# How heat lowers a Bragg peak

Let's take a simple cubic model crystal: atoms of 50 u, 3 Å apart, joined by harmonic springs. Its springs resist even a rigid rotation, so it stands for no real material, but its thermal motion can be calculated exactly. The motion multiplies each Bragg intensity by $e^{-2W}$, where $2W = Q^2\langle u^2\rangle$. Here $Q$ is the scattering wavevector and $\langle u^2\rangle$ the mean square displacement of an atom along it.

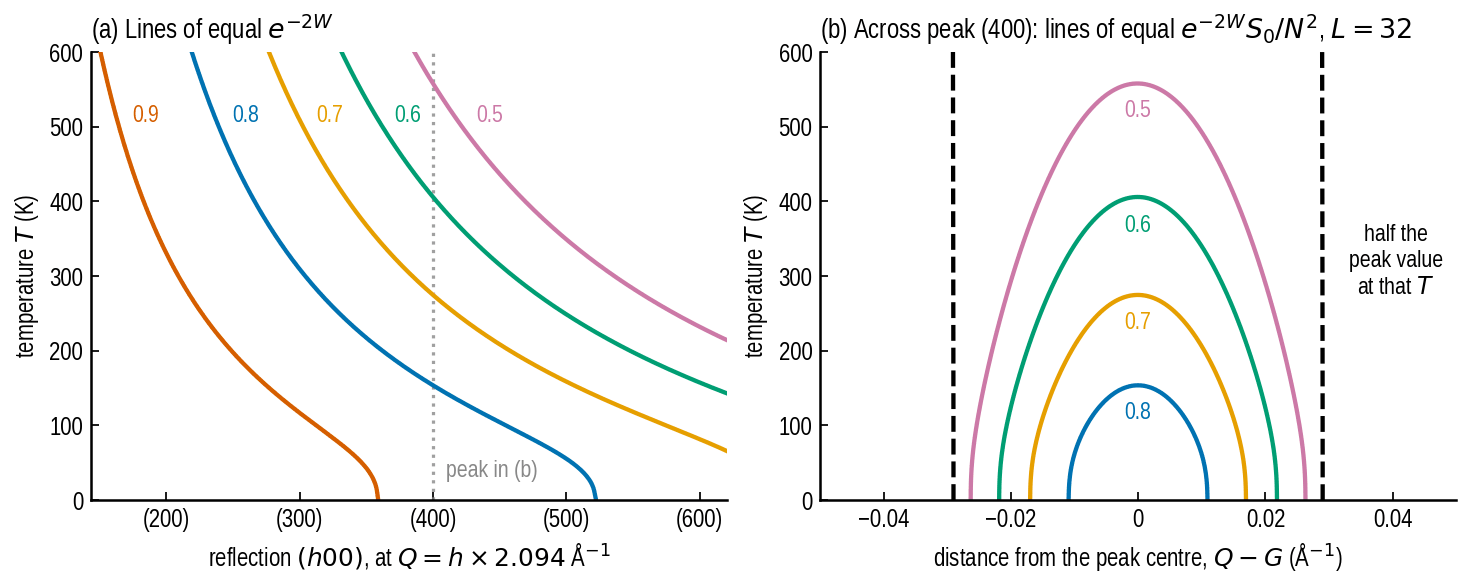

**One line.** Start in panel (a) with the line marked 0.9, and follow it down to the temperature axis's zero. It lands near $h = 3.6$, which is $Q \approx 7.5$ Å$^{-1}$. Along this line $Q^2\langle u^2\rangle = -\ln 0.9 = 0.105$, so at absolute zero

$$\langle u^2\rangle \approx \frac{0.105}{7.5^2} \approx 0.0019\ \text{Å}^2 .$$

The root is about 0.04 Å. We have just measured zero-point motion with a ruler. Notice too that the line leaves the axis vertically: the first few kelvin excite so few vibrations that $\langle u^2\rangle$ hardly changes.

**The same line, higher up.** In a classical crystal $\langle u^2\rangle$ is proportional to $T$, so halving the temperature should move a line outwards by $\sqrt2$. Try the 0.8 line. At 600 K it sits near $h = 2.2$, which predicts 3.1 at 300 K. Check it: the line falls just short, because the quantum excess over the classical motion is larger at 300 K than at 600 K.

**The whole family.** All five lines are one curve, stretched sideways. At a fixed temperature, $Q$ scales as the root of $-\ln(e^{-2W})$. From 0.9 to 0.5 the stretch is $\sqrt{0.693/0.105} \approx 2.6$. The 0.5 line therefore reaches zero temperature near $h = 3.6 \times 2.6 \approx 9$, well outside the panel.

**One reflection.** Now stay on the dotted line, at (400), and heat the crystal. You cross 0.8, 0.7, 0.6 and 0.5 in turn. Keep the temperature of the 0.7 crossing in mind and walk over to panel (b), where we scan across this one peak. The top of the 0.7 arch is at that same temperature.

There is no arch for 0.9. Panel (a) tells you why: at zero temperature the dotted line already stands to the right of the 0.9 line. Even the coldest crystal can't give this reflection 90% of its rigid-lattice intensity.

**The peak's shape.** Panel (b) multiplies $e^{-2W}$ by $S_0/N^2$, the rigid-lattice peak scaled to height one, for a cube with $L = 32$ atoms along each edge and $N = L^3$ in all. Each arch marks a fixed intensity. As the crystal warms, the peak sinks, and the two points where it still reaches, say, 0.6 move together until they meet at the summit.

The dashed lines ask a different question: where does the intensity fall to half of the peak value *at that temperature*? They stand upright. The arches close because the peak gets lower; the dashed lines stay put because it gets no wider.

The reason lies in the average crystal. Every site is smeared by the same Gaussian, so the averaged density repeats as perfectly as before. Its peaks stay in place, and their width is still set by the crystal's size, here $32 \times 3 = 96$ Å. For a cube of this size the half-height width is about $0.89 \times 2\pi/96 \approx 0.058$ Å$^{-1}$. Compare that with the distance between the dashed lines.

The intensity lost from the peaks goes into a diffuse background, which this panel leaves out. Including it at 300 K widens the peak by only 0.06%.

**The last gap.** Look at the bottom of panel (b), between the feet of the 0.5 arch and the dashed lines. In a rigid crystal the peak value would be 1, half of it would be 0.5, and the two would coincide. Here the cold peak is already below 1, so its half-height is below 0.5 and lies farther out. That small gap is the zero-point motion again, the same 0.04 Å we found at the foot of the first line.